How do I get the bond lengths of a spinel from a and u, and the cell edge back from the bonds?

I have a cubic spinel AB₂O₄, space group Fd-3m, with the origin at a centre of symmetry (-3m), so that the ideal oxygen parameter is u = 1/4. I would like to derive the tetrahedral and octahedral bond lengths, d_T and d_O, from the cell edge a and from u. I also want to go the other way: choose the two bond lengths and predict the cell. For that I have the formula

a = 8d_T/(3√3) + 8d_O/3,

but I cannot see where its coefficients come from, or why u has dropped out. Is it an identity or an approximation? At which u are the two bonds equally long? A worked example for inverse Fe₃O₄ would help.

Answer

Your formula holds to first order in u − 1/4, and it overestimates a at any other u in the range set below. The two bonds are equal at u = 21/80 = 0.2625. Both statements follow from the atomic positions, as does a closed formula for a that needs no expansion.

1. Premises and conventions

(P1) The cell is cubic with edge a, and coordinates are fractions of a. Two points whose coordinates differ by (Δx, Δy, Δz) are a distance a√(Δx² + Δy² + Δz²) apart.

(P2) The atoms occupy the following positions, each repeated by whole cell translations and by the face-centring translations (0, 1/2, 1/2), (1/2, 0, 1/2) and (1/2, 1/2, 0).

A sites (8a): ±(1/8, 1/8, 1/8)

B sites (16d): (1/2, 1/2, 1/2), (1/2, 1/4, 1/4), (1/4, 1/2, 1/4), (1/4, 1/4, 1/2)

Oxygen (32e): ±(u, u, u), ±(u, 1/4 − u, 1/4 − u), ±(1/4 − u, u, 1/4 − u), ±(1/4 − u, 1/4 − u, u)

Each cell thus contains eight A sites, sixteen B sites and thirty-two oxygen sites, or eight formula units. The letters A and B label sites, whichever ions sit on them. A bond length means the distance between a cation site and a nearest oxygen site: d_T for A and d_O for B.

(P3) With δ = u − 1/4, I take |δ| ≤ 1/20, that is, 1/5 ≤ u ≤ 3/10.

The value of u depends on the origin. Moving the origin to the A site at (−1/8, −1/8, −1/8) adds 1/8 to every coordinate, so the oxygen parameter becomes u′ = u + 1/8, with ideal value 3/8. A parameter given in that setting must be reduced by 1/8 before it goes into the formulas below.

It is enough to examine one site of each kind. The inversion through the origin maps the structure onto itself and exchanges the two listed A sites. The twofold rotation (x, y, z) → (x, 1/4 − y, 1/4 − z) and its two analogues about the other cube directions also map the structure onto itself. Up to a centring translation, they carry (1/2, 1/2, 1/2) into the other three listed B sites. Since these operations preserve distances, all A sites have the same bond lengths, and so have all B sites.

2. Which oxygens are the nearest neighbours

Start with δ = 0 and measure coordinates in steps of a/4. The listed oxygens become ±(1, 1, 1), ±(1, 0, 0), ±(0, 1, 0) and ±(0, 0, 1), and the centring translations become (0, 2, 2) and its permutations. Every oxygen is thus at an integer point with an odd coordinate sum. A cell contains 32 such points and 32 distinct oxygen sites, so all of these points are filled. They form a face-centred cubic array of edge a/2, which is cubic close packing.

A B site is an integer point with an even sum. The offset from it to any oxygen is an integer triple with an odd sum. The shortest are the six of type (1, 0, 0), at distance a/4, which form an octahedron. The next are of type (1, 1, 1), at √3 a/4.

An A site is the centre of a small cube of this grid. Four of the eight corners have an odd sum, and they form a tetrahedron at distance √3 a/8. The next offsets are of type (3/2, 1/2, 1/2), at √11 a/8.

Now let δ differ from zero. The cations stay where they are, and each oxygen moves by aδ(±1, ±1, ±1), a length √3 a|δ|. By the triangle inequality no cation–oxygen distance changes by more than that length, so the gap between the first and second shells shrinks by at most 2√3 a|δ|. Under (P3) this is at most 0.173a. The gaps at δ = 0 are

(√11 − √3)a/8 = 0.198a around A,

(√3 − 1)a/4 = 0.183a around B.

Both exceed the largest shrinkage. The same four and six oxygens therefore remain the nearest neighbours throughout the range (P3).

3. The tetrahedral bond

Take the A site at (1/8, 1/8, 1/8). Its neighbours are the four oxygens listed in (P2) with the plus sign. Subtract the cation position from each, using (1/4 − u) − 1/8 = −(u − 1/8). The bond vectors are a(u − 1/8) times

(1, 1, 1), (1, −1, −1), (−1, 1, −1), (−1, −1, 1).

Each triple has length √3, and u − 1/8 is positive by (P3). Hence

d_T = √3 a(u − 1/8) = √3 a(1/8 + δ).   (1)

The cosine of the angle between any two of these vectors is −1/3, whatever the value of u. Changing u changes the size of the tetrahedron and leaves it regular.

4. The octahedral bond

Take the B site at (1/2, 1/2, 1/2). Adding the centring translation (0, 1/2, 1/2) to the oxygen at (u, 1/4 − u, 1/4 − u) gives (u, 3/4 − u, 3/4 − u). Its offset from the cation is

(u − 1/2, 1/4 − u, 1/4 − u) = −(1/4 − δ, δ, δ).

At δ = 0 this has length 1/4, so it is one of the six neighbours found in section 2. Cyclic permutation of the coordinates gives two more. The cation is a centre of inversion, because inversion through (1/2, 1/2, 1/2) is inversion through the origin followed by the translation (1, 1, 1). That supplies the remaining three. The six bond vectors are

±a(1/4 − δ, δ, δ), ±a(δ, 1/4 − δ, δ), ±a(δ, δ, 1/4 − δ).

They all have the same length:

d_O = a√[(1/4 − δ)² + 2δ²].   (2)

In terms of u, the bracket is

(1/2 − u)² + 2(u − 1/4)² = (1/4 − u + u²) + (2u² − u + 1/8),

so that

d_O = a√(3u² − 2u + 3/8).   (3)

Equal bonds do not make this octahedron regular. The scalar product of two different vectors taken with the plus sign is a²(δ/2 − δ²). The angles between adjacent bonds are therefore φ and its supplement, where

cos φ = (δ/2 − δ²)/[(1/4 − δ)² + 2δ²].   (4)

Within (P3), these are right angles if and only if δ = 0.

The derivative of the radicand in (3) is 6u − 2, which is negative throughout (P3). At fixed a, raising u thus shortens the octahedral bond, while by (1) it lengthens the tetrahedral one.

5. The cell edge to first order

Write (2) as d_O = (a/4)√(1 − 8δ + 48δ²). The binomial series √(1 + ε) = 1 + ε/2 − ε²/8 + …, valid for |ε| < 1, gives

d_O = a(1/4 − δ + 4δ² + …).

To first order, then,

d_T/√3 = a/8 + aδ,

d_O ≈ a/4 − aδ.

The terms in δ are equal and opposite. Adding the two lines leaves d_T/√3 + d_O ≈ 3a/8. I call the resulting estimate of the cell edge a₁:

a ≈ a₁ = 8d_T/(3√3) + 8d_O/3.   (5)

To see why u drops out, follow the path from the A site (1/8, 1/8, 1/8) through the oxygen (u, u, u) to the B site (1/2, 1/4, 1/4). Its two ends are fixed, and it advances by a/2 − a/8 = 3a/8 along x wherever the oxygen sits. The first bond lies along a body diagonal and contributes d_T/√3. The second contributes its projection on x, which is a(1/4 − δ). Formula (5) replaces that projection by the full length d_O.

This also gives the error. Put s = d_O/a. Subtracting 3a/8 = d_T/√3 + a(1/4 − δ) from 3a₁/8 = d_T/√3 + d_O leaves

(a₁ − a)/a = (8/3)[s − (1/4 − δ)].

By (2), s² − (1/4 − δ)² = 2δ². Multiplying and dividing by s + 1/4 − δ therefore gives

(a₁ − a)/a = 16δ²/[3(s + 1/4 − δ)].   (6)

Since s ≥ 1/4 − δ > 0, it follows that

0 ≤ (a₁ − a)/a ≤ 32δ²/[3(1 − 4δ)].   (7)

So a₁ is too large whenever δ ≠ 0, and the leading term of its relative error is 32δ²/3.

6. The cell edge and u without expansion

Let t = d_T/√3. Equation (1) says aδ = t − a/8. Inserting this into the square of (2) eliminates δ:

d_O² = (3a/8 − t)² + 2(t − a/8)² = 11a²/64 − 5at/4 + 3t².

Multiply by 11 and complete the square in a:

11d_O² = (11a/8 − 5t)² + 8t².

To choose the sign of the root, substitute t = a(u − 1/8), which gives 11a/8 − 5t = a(2 − 5u). This is positive for u < 2/5, and so throughout (P3). Hence 11a/8 = 5t + √(11d_O² − 8t²), or

a = [8/(11√3)]·[5d_T + √(33d_O² − 8d_T²)].   (8)

Equation (1) now gives u = 1/8 + d_T/(√3 a). With the bond ratio ρ = d_O/d_T, this becomes

u = 1/8 + 11/[8(5 + √(33ρ² − 8))].   (9)

The ratio of the bonds thus fixes u, which falls as ρ rises, and scaling both bonds by a common factor scales a by that factor. For the ideal ratio ρ = 2/√3 the square root equals 6, and (9) returns u = 1/4.

By (1) and (3), ρ varies continuously from 2.373 at u = 1/5 to 0.6999 at u = 3/10. Every pair of bond lengths with a ratio in this interval therefore belongs to one, and by (8) and (9) just one, structure satisfying (P1) to (P3).

7. Where the two bonds are equal

Square (1) and (3) and subtract. The terms in u² cancel:

d_O² − d_T² = a²[(3u² − 2u + 3/8) − (3u² − 3u/4 + 3/64)] = (5a²/4)(21/80 − u).

Both lengths are positive, so

d_T = d_O at u = 21/80 = 0.2625.   (10)

No expansion enters this result, and it is independent of a. Below this value the octahedral bond is the longer one, and above it the tetrahedral bond is. Setting ρ = 1 in (9) gives the same value, 1/8 + 11/80. The first-order expression for d_O would instead put the crossing at δ = (3√3 − 5)/16, or u = 0.2623.

How do the two bonds change as the oxygen moves, and how much does the first-order expression miss? The plot shows d_T/a from (1) and d_O/a from (3) over the range (P3): the tetrahedral bond rises linearly and crosses the falling octahedral bond at u = 0.2625. The first-order line 1/4 − δ touches the exact octahedral curve at u = 1/4 and lies below it on both sides, and this gap is what makes a₁ too large.

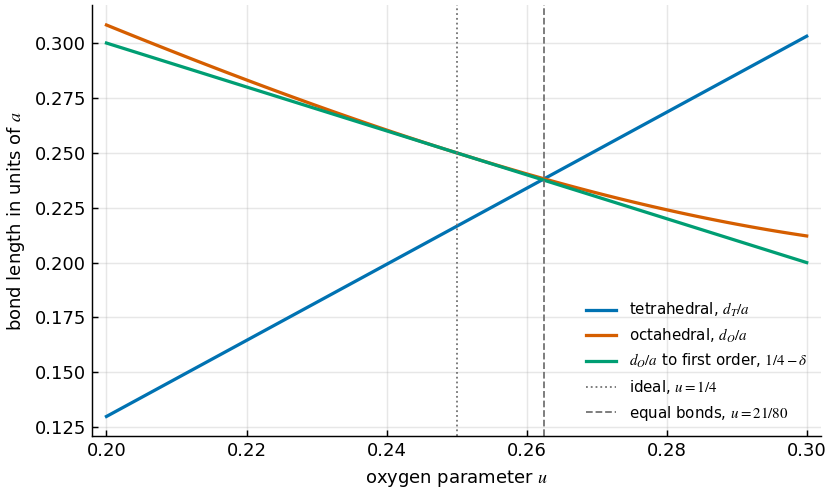

8. Illustration: a model of inverse Fe₃O₄

In the inverse arrangement the A sites hold Fe³⁺, and the B sites hold Fe²⁺ and Fe³⁺ in equal numbers. The cation charges per formula unit, 3 + 2 + 3, balance the four O²⁻ ions. I take the two kinds of ion to be distributed at random over the B sites, so that (P2) describes the average structure, and I take d_O to be the mean of their two bond lengths.

The following round values are assumed parameters, and the results belong to this model:

Fe³⁺–O, tetrahedral: 1.90 Å

Fe³⁺–O, octahedral: 2.00 Å

Fe²⁺–O, octahedral: 2.10 Å

Then d_T = 1.90 Å, d_O = 2.05 Å and ρ = 1.079, which lies inside the interval of section 6. Equations (8) and (9) give

a = 8.3889 Å, u = 0.25576, δ = 0.00576.

Putting these back into (1) and (3) returns d_T = 1.900 Å and d_O = 2.050 Å. By (4), the angle φ in the octahedron is 87.3°.

The first-order formula (5) gives

a₁ = 2.9252 Å + 5.4667 Å = 8.3919 Å.

This is too large by 0.0030 Å. The relative error is 3.627 × 10⁻⁴, in agreement with (6) and just below the bound (7), which is 3.628 × 10⁻⁴.

With the oxygens at their ideal positions, a cell of the same edge would have d_T = √3 a/8 = 1.816 Å and d_O = a/4 = 2.097 Å. To reach the assumed bond lengths, each oxygen moves √3 aδ = 0.0838 Å along a body diagonal, away from its A neighbour. The model's u lies between 1/4 and 21/80: its tetrahedra are larger than in ideal close packing at the same cell edge, while its tetrahedral bond is still the shorter of the two.